# Past quantum state of a cavity with at most one photon

## Model

Keep the photon numbers $0,1$ of one mode of a niobium cavity, in the rotating frame. Set $a=|0\rangle\langle1|$, $A=2a^\dagger a-1$ and $|\psi_r\rangle=(|0\rangle+r|1\rangle)/\sqrt2$ with $r=\pm1$. Loss is Markovian, at zero temperature:

$$\mathcal L\rho=\kappa\left(a\rho a^\dagger-\tfrac12\{a^\dagger a,\rho\}\right).$$

Rubidium Rydberg atoms are treated as two-level probes that cross instantaneously at preset times and are detected without error.

1. At time $0$ the field is $|\psi_+\rangle$.
2. At $t>0$ a dispersive atom, prepared with $\sigma_x=1$, couples through $e^{-i\theta A\sigma_z}$, $0<\theta\le\pi/4$. Its outcome $\sigma_y=m=\pm1$ stays unread. Up to a phase, $M_m=(\cos\theta+mA\sin\theta)/\sqrt2$.
3. At $T>t$ a resonant atom takes over the field state and is read in a superposition basis: $R_r=|0\rangle\langle\psi_r|$.

## General statement

Let $dN_r=1$ when an atom is read with result $r$, and zero otherwise. Away from $t$, the unnormalised state obeys the linear stochastic master equation

$$d\rho=\mathcal L\rho\,ds+\sum_r(R_r\rho R_r^\dagger-\rho)\,dN_r.$$

Let $\Lambda$ be its propagator from just after $t$ to the end of the record. The joint probability of $m$ and the record is

$$w_m=\mathrm{Tr}\,\Lambda(M_m\rho M_m^\dagger)=\mathrm{Tr}(M_m\rho M_m^\dagger E),\qquad E=\Lambda^\dagger(1),$$

with $\rho$ taken just before $t$. Thus $E$ runs backward from the identity:

$$E(s-ds)-E(s)=\mathcal L^\dagger E\,ds+\sum_r(R_r^\dagger ER_r-E)\,dN_r.$$

The pair $(\rho,E)$ is the past quantum state. Bayes' rule gives

$$P(m|\text{record})=\frac{w_m}{w_++w_-}.\tag{1}$$

Inserting $M_m$,

$$2w_m=\cos^2\theta\,\mathrm{Tr}(E\rho)+\sin^2\theta\,\mathrm{Tr}(EA\rho A)+m\sin2\theta\,\mathrm{Re\,Tr}(EA\rho).\tag{2}$$

Define the calibrated mean $\bar A=\sum_m mP(m|\text{record})/\sin2\theta$; for $E=1$ it equals $\mathrm{Tr}(A\rho)/\mathrm{Tr}\rho$. If $\mathrm{Tr}(E\rho)\ne0$, (2) gives the weak value

$$\lim_{\theta\to0}\bar A=\frac{\mathrm{Re\,Tr}(EA\rho)}{\mathrm{Tr}(E\rho)}.\tag{3}$$

## Closed form

Put $\eta=e^{-\kappa t}$, $g=e^{-\kappa T/2}$. Just before $T$, $E=|\psi_r\rangle\langle\psi_r|$. Propagating $\rho$ forward and $E$ backward to $t$, in the basis $|0\rangle,|1\rangle$,

$$\rho=\frac12\begin{pmatrix}2-\eta&\sqrt\eta\\ \sqrt\eta&\eta\end{pmatrix},\qquad E=\frac12\begin{pmatrix}1&rg/\sqrt\eta\\ rg/\sqrt\eta&1\end{pmatrix}.$$

The three traces in (2) are $(1+rg)/2$, $(1-rg)/2$ and $(\eta-1)/2$. Hence

$$w_m=\tfrac14\left[1+rg\cos2\theta-m(1-\eta)\sin2\theta\right],\tag{4}$$

$$P(m|r)=\frac12\left[1-\frac{m(1-\eta)\sin2\theta}{1+rg\cos2\theta}\right].$$

Summing (4) over $r$ recovers the forward prediction $P(m)=\tfrac12[1-m(1-\eta)\sin2\theta]$.

## Check by counting histories

Write $b_n=\langle n|M_m|n\rangle$. The photon is not lost, lost before $t$, or lost between $t$ and $T$. These histories leave orthogonal environment states, so their probabilities add:

$$w_m=\tfrac14(b_0+rgb_1)^2+\tfrac14(1-\eta)b_0^2+\tfrac14(\eta-g^2)b_1^2.$$

With $b_{0,1}^2=(1\mp m\sin2\theta)/2$ and $b_0b_1=\tfrac12\cos2\theta$, this is (4), obtained without $E$.

## Numbers

Select $r=-1$ and define the photon-number reading $\bar n=(1+\bar A)/2$. By (3) its weak limit is

$$n_w=\frac{\eta-g}{2(1-g)},$$

negative for $t>T/2$. Take an assumed model lifetime $1/\kappa=$ 100 ms, with $t=$ 40 ms and $T=$ 50 ms.

| $\theta$ | $P(m=+1)$ | $P(m=+1\mid r=-1)$ | $\bar n$ |
|---|---|---|---|
| $\pi/4$ | 0.335 | 0.335 | 0.335 |
| $\pi/8$ | 0.383 | 0.241 | 0.133 |
| $\pi/32$ | 0.468 | 0.364 | −0.198 |
| $\to0$ | $1/2$ | $1/2$ | −0.245 |

At $\theta=\pi/4$ the probe is projective and erases the coherence, so $r$ carries no information on $m$ and $\bar n=\eta/2$. For weaker probes the later result revises the probability of $m$.

The reading falls from $1/2$ as the probe comes later, and it falls faster the weaker the probe. The curves show $\bar n$ against $t$ for the probe strengths of the table, with $r=-1$, $1/\kappa=$ 100 ms and $T=$ 50 ms held fixed. The weak limit crosses zero at $t=T/2$ and the curve for $\theta=\pi/32$ slightly later, while those for $\pi/8$ and $\pi/4$ stay positive up to $T$.

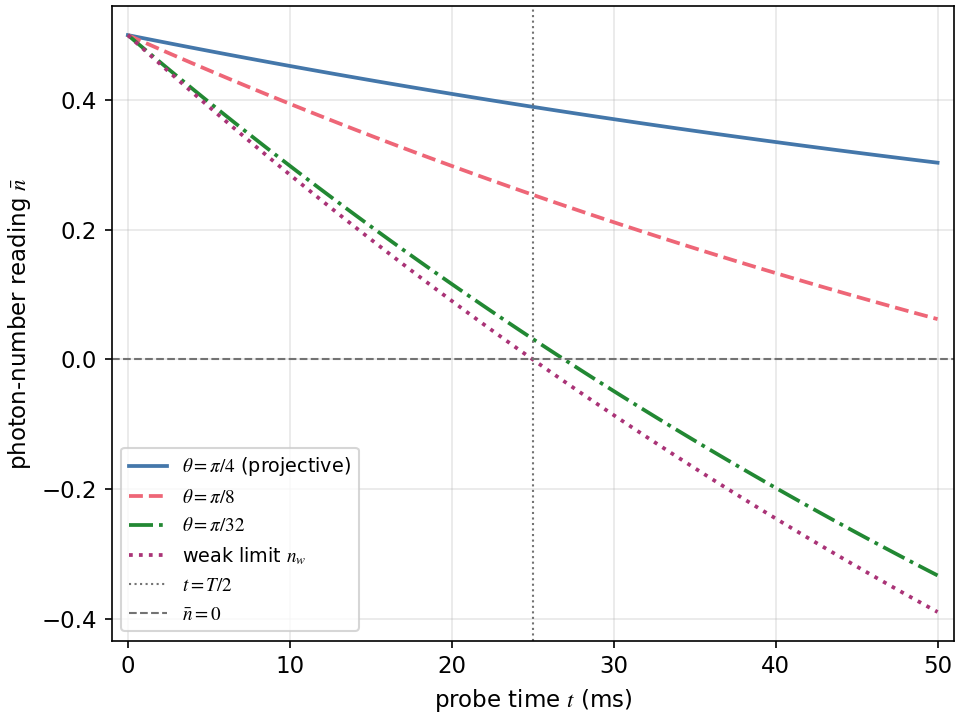

A diagonal $E$ would make $\bar n$ a mean of $0$ and $1$ with weights $E_{nn}\rho_{nn}\ge0$. The negative reading therefore requires the off-diagonal elements of $E$.